# Competitive target coverage by two reactive gases: limits and scaling

A metal target sputtered in two reactive gases is partly bare and partly covered by two compounds. In the site-balance model derived here, the ion flux changes how much of the target is covered but leaves the steady ratio of the two compounds unchanged. The numbers refer to a model hafnium target in O₂/N₂, the setting for sputtering an oxynitride dielectric.

## Premises and notation

Index 1 stands for oxygen and the oxide, index 2 for nitrogen and the nitride, and index 0 for bare metal.

1. The surface is one uniform layer of $n$ metal sites per unit area, with fractions $\theta_0+\theta_1+\theta_2=1$. Compound $i$ holds $z_i$ reactive atoms per metal atom.
2. Each gas is diatomic, ideal and Maxwellian at temperature $T$, with molecular mass $m_i$. Its partial pressure $p_i$ at the target is held fixed, and its impingement flux is $F_i=p_i/\sqrt{2\pi m_ik_BT}$.
3. A molecule that strikes bare metal sticks with constant probability $\alpha_i$ and supplies two atoms. It does not react on covered sites, so neither gas replaces the other.
4. Singly charged argon ions arrive with current density $J$ and flux $j=J/e$. Their energy is fixed, so the yields are constants: $Y_m$ atoms per ion on bare metal, and $Y_i$ formula units per ion on compound $i$.
5. Removing a formula unit exposes bare metal, and sputtered material does not return.

One adsorbed molecule converts $2/z_i$ sites, which gives the balance

$$n\frac{d\theta_i}{dt}=a_i\theta_0-s_i\theta_i,\qquad a_i=\frac{2\alpha_iF_i}{z_i},\qquad s_i=jY_i. \tag{1}$$

The operating point is $T$ = 300 K and $J$ = 20 mA/cm². We assume $n$ = 10¹⁵ cm⁻² and $Y_m$ = 0.6, together with the entries marked below. Every numerical result belongs to this model and is not a property of real hafnium.

| Quantity | O₂, oxide | N₂, nitride |
|---|---|---|
| $m_i$ (amu), given | 32 | 28 |
| $p_i$ (mPa), given | 10 | 50 |
| $z_i$, assumed (HfO₂, HfN) | 2 | 1 |
| $\alpha_i$, assumed | 0.5 | 0.2 |
| $Y_i$, assumed | 0.05 | 0.15 |

The fluxes are $j$ = 1.25 × 10¹⁷, $F_1$ = 2.69 × 10¹⁶ and $F_2$ = 1.44 × 10¹⁷, all in cm⁻² s⁻¹.

## Dimensional analysis

Equation (1) contains six dimensional quantities, $a_1$, $a_2$, $s_1$, $s_2$, $n$ and $t$, built from two dimensions, area and time. Buckingham's theorem leaves four independent groups:

$$b_i=\frac{a_i}{s_i}=\frac{2\alpha_iF_i}{z_i\,jY_i}\quad(i=1,2),\qquad r=\frac{Y_2}{Y_1},\qquad \tau=\frac{jY_1t}{n}.$$

Each $b_i$ compares the rate of covering a bare site with the rate of clearing a covered one. The balance becomes

$$\frac{d\theta_1}{d\tau}=b_1\theta_0-\theta_1,\qquad \frac{d\theta_2}{d\tau}=r\,(b_2\theta_0-\theta_2). \tag{2}$$

In the steady state $\tau$ and $r$ drop out, leaving $b_1$ and $b_2$. Each is a reduced pressure:

$$b_i=\frac{p_i}{p_i^*},\qquad p_i^*=\frac{z_i\,jY_i}{2\alpha_i}\sqrt{2\pi m_ik_BT}.$$

Multiplying both pressures and the ion flux by one factor therefore leaves the steady coverages unchanged and divides every time scale by that factor.

At the operating point $p_1^*$ = 4.64 mPa and $p_2^*$ = 16.3 mPa, so $b_1$ = 2.15 and $b_2$ = 3.07. The yield ratio is $r$ = 3, and the time unit $n/(jY_1)$ is 160 ms.

## Steady state

Setting the derivatives in (2) to zero gives $\theta_i=b_i\theta_0$. With $B=b_1+b_2$, the sum rule gives

$$\theta_0=\frac{1}{1+B},\qquad \theta_i=\frac{b_i}{1+b_1+b_2}. \tag{3}$$

The ratio of the two coverages is

$$\rho=\frac{\theta_1}{\theta_2}=\frac{b_1}{b_2}=\frac{\alpha_1F_1\,z_2Y_2}{\alpha_2F_2\,z_1Y_1}=\frac{\alpha_1z_2Y_2}{\alpha_2z_1Y_1}\sqrt{\frac{m_2}{m_1}}\;\frac{p_1}{p_2}. \tag{4}$$

The ion flux cancels because both compounds form on the same bare area and both are removed at rates proportional to $j$. The common gas temperature cancels too. Thus $B$ fixes the covered fraction $B/(1+B)$, and $\rho$ fixes the oxide's share of it, $\rho/(1+\rho)$.

That share is $\rho-\rho^2+\dots$ for small $\rho$ and $1-1/\rho+\dots$ for large $\rho$. The crossover $\rho=1$ lies at $p_1/p_2=p_1^*/p_2^*$ = 0.285, where oxygen makes up 22.2 % of the reactive gas. The operating point has $\rho$ = 0.702.

## Varying the ion flux or the total pressure

Changing $j$, or both pressures in proportion, moves $B$ at fixed $\rho$.

**Metallic regime, $B\ll1$.** The geometric series of (3) gives

$$\theta_i=b_i\left[1-B+O(B^2)\right].$$

At leading order each gas covers the target as if the other were absent. Competition first appears at second order, as the same term $-b_1b_2$ in both coverages.

**Covered regime, $B\gg1$.** Expanding in $1/B$ gives

$$\theta_i=\frac{b_i}{B}\left[1-\frac1B+O(B^{-2})\right],\qquad \theta_0=\frac1B-\frac1{B^2}+O(B^{-3}).$$

The coverages saturate at shares independent of $j$, and the remaining bare fraction is proportional to $j$ at leading order. At the operating point, one term gives $\theta_1\approx$ 0.412 and two terms give 0.333, against 0.346 from (3).

**Crossover.** The asymptotes $b_i$ and $b_i/B$ exceed (3) by the factors $1+B$ and $1+1/B$. They meet at $B=1$, where each is twice the value from (3) and half the target is bare. In terms of ion flux,

$$\theta_0=\frac{j}{j+j^*},\qquad j^*=jB=\frac{a_1}{Y_1}+\frac{a_2}{Y_2}.$$

For our pressures $J^*=ej^*$ = 104 mA/cm². Raising the bare fraction from 1/10 to 9/10 takes $j$ from $j^*/9$ to $9j^*$.

Does either compound gain on the other as the ion flux clears the target? The plot shows the three fractions from (3) against $J$ at fixed $p_1$ = 10 mPa, $p_2$ = 50 mPa and $T$ = 300 K. Both compounds saturate well below $J^*$ and fall as $1/J$ well above it, but their curves keep the same vertical distance on the logarithmic axis, because $\theta_1/\theta_2$ = 0.702 throughout.

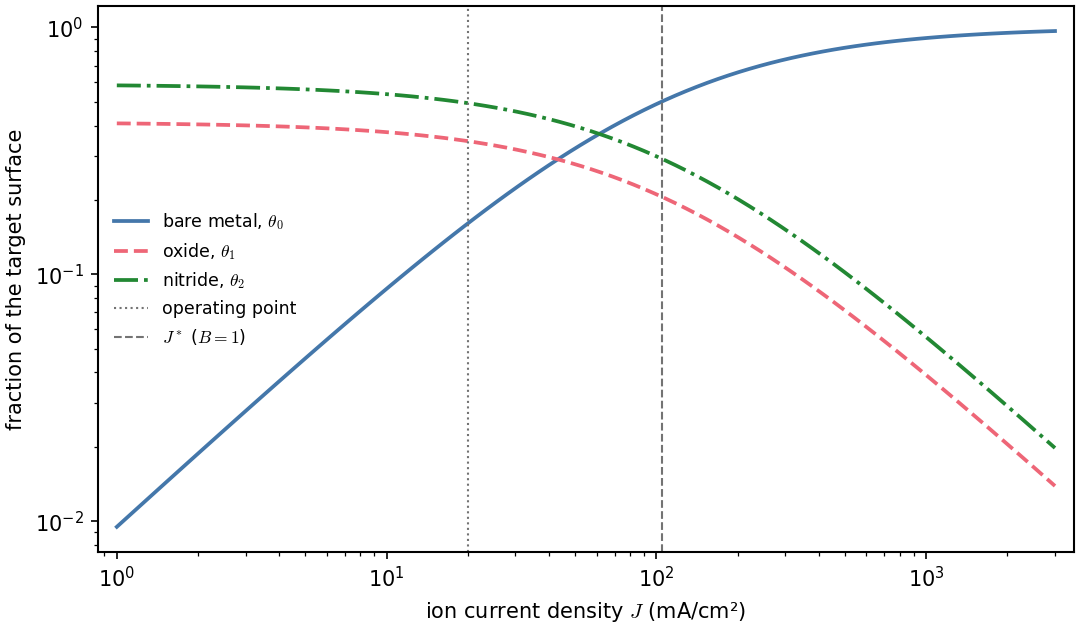

The table follows the crossover at fixed pressures. Its last column is the number of Hf atoms sputtered per ion, $\bar Y=Y_m\theta_0+Y_1\theta_1+Y_2\theta_2$.

| $J$ (mA/cm²) | $B$ | $\theta_0$ | $\theta_1$ | $\theta_2$ | $\theta_1/\theta_2$ | $\bar Y$ |
|---|---|---|---|---|---|---|
| 2 | 52.2 | 0.0188 | 0.405 | 0.577 | 0.702 | 0.118 |
| 20 | 5.22 | 0.161 | 0.346 | 0.493 | 0.702 | 0.188 |
| 104 | 1 | 0.500 | 0.206 | 0.294 | 0.702 | 0.354 |
| 500 | 0.209 | 0.827 | 0.0713 | 0.102 | 0.702 | 0.515 |

## Varying one gas

Hold $b_2$ fixed and define $x=b_1/(1+b_2)$. Equation (3) becomes

$$\theta_1=\frac{x}{1+x},\qquad \theta_2=\frac{b_2}{1+b_2}\,\frac{1}{1+x}.$$

Oxygen follows the single-gas curve with its pressure scale stretched by $1+b_2$. The two regimes are

$$x\ll1:\quad\theta_1=x-x^2+\dots,\qquad\theta_2=\frac{b_2}{1+b_2}\,(1-x+\dots),$$

$$x\gg1:\quad\theta_1=1-\frac1x+\dots,\qquad\theta_2=\frac{b_2}{b_1}\left(1-\frac1x+\dots\right).$$

At high oxygen pressure the nitride falls as $1/p_1$ without any replacement reaction, because oxygen takes up the bare sites on which nitride would form.

At the crossover $b_1=1+b_2$, oxide covers half the target and the nitride has half its oxygen-free value. Our nitrogen pressure moves this point from 4.64 mPa to 18.9 mPa of O₂. Equal coverage, $b_1=b_2$, comes earlier, at 14.3 mPa. Exchanging the indices gives the regimes of nitrogen.

Logarithmic differentiation of (3) gives the local scaling exponents between these limits:

$$\frac{\partial\ln\theta_1}{\partial\ln b_1}=1-\theta_1,\qquad \frac{\partial\ln\theta_2}{\partial\ln b_1}=-\theta_1,\qquad \frac{\partial\ln\theta_i}{\partial\ln j}=-\theta_0.$$

At the operating point they are 0.654, −0.346 and −0.161. Since $b_1\propto\alpha_1p_1/Y_1$, the first two are also the exponents for $\alpha_1$ and $p_1$, and their negatives are those for $Y_1$. Since both $b_i$ scale as $T^{-1/2}$ at fixed pressures, the temperature exponent of either coverage is $-\theta_0/2$.

## What leaves the target

Define the mean compound yield $Y_c=(b_1Y_1+b_2Y_2)/B$. It depends on $\rho$ but not on $j$, and here it is 0.109. Then

$$\bar Y=\frac{Y_m+BY_c}{1+B}=\begin{cases}Y_m-(Y_m-Y_c)B+\dots,&B\ll1,\\ Y_c+(Y_m-Y_c)/B+\dots,&B\gg1.\end{cases}$$

The yield is halfway between its limits at $B=1$. The two terms of the numerator define a second crossover, $B=Y_m/Y_c$ = 5.52, at which bare and covered areas supply equal amounts of hafnium. At the operating point the bare 16.1 % of the surface supplies 51.4 % of the sputtered Hf.

Reactive atoms leave with flux $z_is_i\theta_i$, which by (1) equals $2\alpha_iF_i\theta_0$ in the steady state. The O:N atom ratio of the sputtered flux is therefore $\alpha_1F_1/(\alpha_2F_2)$ = 0.468, independent of the ion flux and of the yields. The O:N ratio in the surface layer is $z_1\theta_1/(z_2\theta_2)$ = 1.40, which is $r$ times that value. The surface is enriched in the compound with the lower yield.

## Time scales

Deviations from (3) obey $d\,\delta\boldsymbol\theta/d\tau=-M\,\delta\boldsymbol\theta$, where

$$M=\begin{pmatrix}1+b_1&b_1\\ rb_2&r(1+b_2)\end{pmatrix}.$$

With $A=b_1+rb_2$, the trace is $\Sigma=1+r+A$ and the determinant is $D=r(1+B)$. The fast and slow rates are

$$\lambda_{f,s}=\tfrac12\left(\Sigma\pm\sqrt{\Sigma^2-4D}\right).$$

The discriminant equals $[1+b_1-r(1+b_2)]^2+4rb_1b_2$ and is positive, as are $\Sigma$ and $D$. Both rates are therefore real and positive, and the steady state is stable at fixed pressures. The relaxation times $n/(jY_1\lambda)$ are 11.4 ms and 120 ms at the operating point.

**Small $B$.** For $r\ne1$ the off-diagonal entries contribute at second order, so the rates are $1+b_1$ and $r(1+b_2)$ up to $O(B^2)$. At leading order each compound relaxes in its own sputter time $n/(jY_i)$.

**Large $B$.** The characteristic equation can be rearranged to

$$\lambda=\lambda_\infty+\frac{(\lambda-1)(\lambda-r)}{A},\qquad \lambda_\infty=\frac{rB}{A}=\frac{r(1+\rho)}{\rho+r}.$$

One iteration at fixed $\rho$ and $r$ gives the slow rate, and the trace then gives the fast one:

$$\lambda_s=\lambda_\infty+\frac{(\lambda_\infty-1)(\lambda_\infty-r)}{A}+O(A^{-2}),\qquad \lambda_f=A+1+r-\lambda_\infty+O(A^{-1}).$$

Here $\lambda_\infty$ = 1.38, the corrected value is 1.33, and the quadratic gives 1.33.

At leading order the fast time is $n/(a_1+a_2)$, set by gas arrival, and the slow time is $nY_c/(jY_1Y_2)$, set by sputtering. The first row of $M$ gives $\delta\theta_2/\delta\theta_1=-1+(\lambda-1)/b_1$ for each mode. This tends to $-1$ for the slow mode, which thus exchanges one compound for the other at fixed total coverage. The steady ratio is independent of $j$, but the time needed to reach it scales as $1/j$ in this regime.

**Small and large $r$.** At fixed $b_1$ and $b_2$, both limits make $D/\Sigma^2$ small, so $\lambda_s=D/\Sigma+D^2/\Sigma^3+\dots$ gives

$$\lambda_s=\begin{cases}\dfrac{r(1+B)}{1+b_1}\left[1-\dfrac{rb_1b_2}{(1+b_1)^2}+\dots\right],&r\to0,\\[2ex] \dfrac{1+B}{1+b_2}\left[1-\dfrac{b_1b_2}{r(1+b_2)^2}+\dots\right],&r\to\infty.\end{cases}$$

With $b_1$ and $b_2$ held fixed, the dimensional slow rate is proportional at leading order to $jY_2$ in the first limit and to $jY_1$ in the second. The leading terms cross at $r=(1+b_1)/(1+b_2)$ = 0.775. Our model lies above this value.

**Start from a clean target.** Expanding (2) about $\tau=0$ gives $\theta_1=b_1\tau[1-(A+1)\tau/2+\dots]$ and $\theta_2=rb_2\tau[1-(A+r)\tau/2+\dots]$. Hence

$$\frac{\theta_1}{\theta_2}=\frac{\rho}{r}\left[1+\frac{r-1}{2}\,\tau+O(\tau^2)\right].$$

The ratio starts at the uptake ratio $a_1/a_2=\rho/r$ = 0.234 and ends at $\rho$ = 0.702. For $r\neq1$ its change at first order in time is proportional to $jt$.

## The limit of weak replacement

To find how far (4) depends on premise 3, let an O₂ molecule that strikes nitride react with probability $\eta\alpha_1$. It converts $2/z_1$ nitride sites to oxide, and the released nitrogen leaves the surface. The steady balances become

$$a_1\theta_0+\eta a_1\theta_2=s_1\theta_1,\qquad a_2\theta_0=(s_2+\eta a_1)\,\theta_2.$$

Eliminating $\theta_0$ gives, with $\rho$ still denoting $b_1/b_2$,

$$\frac{\theta_1}{\theta_2}=\rho\left(1+\frac{j_x}{j}\right),\qquad j_x=\frac{\eta\,(a_1+a_2)}{Y_2}. \tag{5}$$

For $j\gg j_x$, equation (4) is recovered with relative correction $j_x/j$. For $j\ll j_x$, the ratio varies as $\rho j_x/j$ with relative correction $j/j_x$. An assumed $\eta$ = 0.02 puts the crossover at $ej_x$ = 1.52 mA/cm². It raises the ratio by 7.58 % at the operating point and by 75.8 % at 2 mA/cm².

A mostly covered target with a flux-independent compound ratio thus requires $j_x\ll j\ll j^*$. Because $j^*=(a_1+a_2)/Y_c$, the bounds of this window stand in the ratio

$$\frac{j^*}{j_x}=\frac{Y_2}{\eta Y_c},$$

which is 69.0 for the model Hf target. Raising both pressures in proportion moves the window to higher ion flux and leaves this ratio unchanged.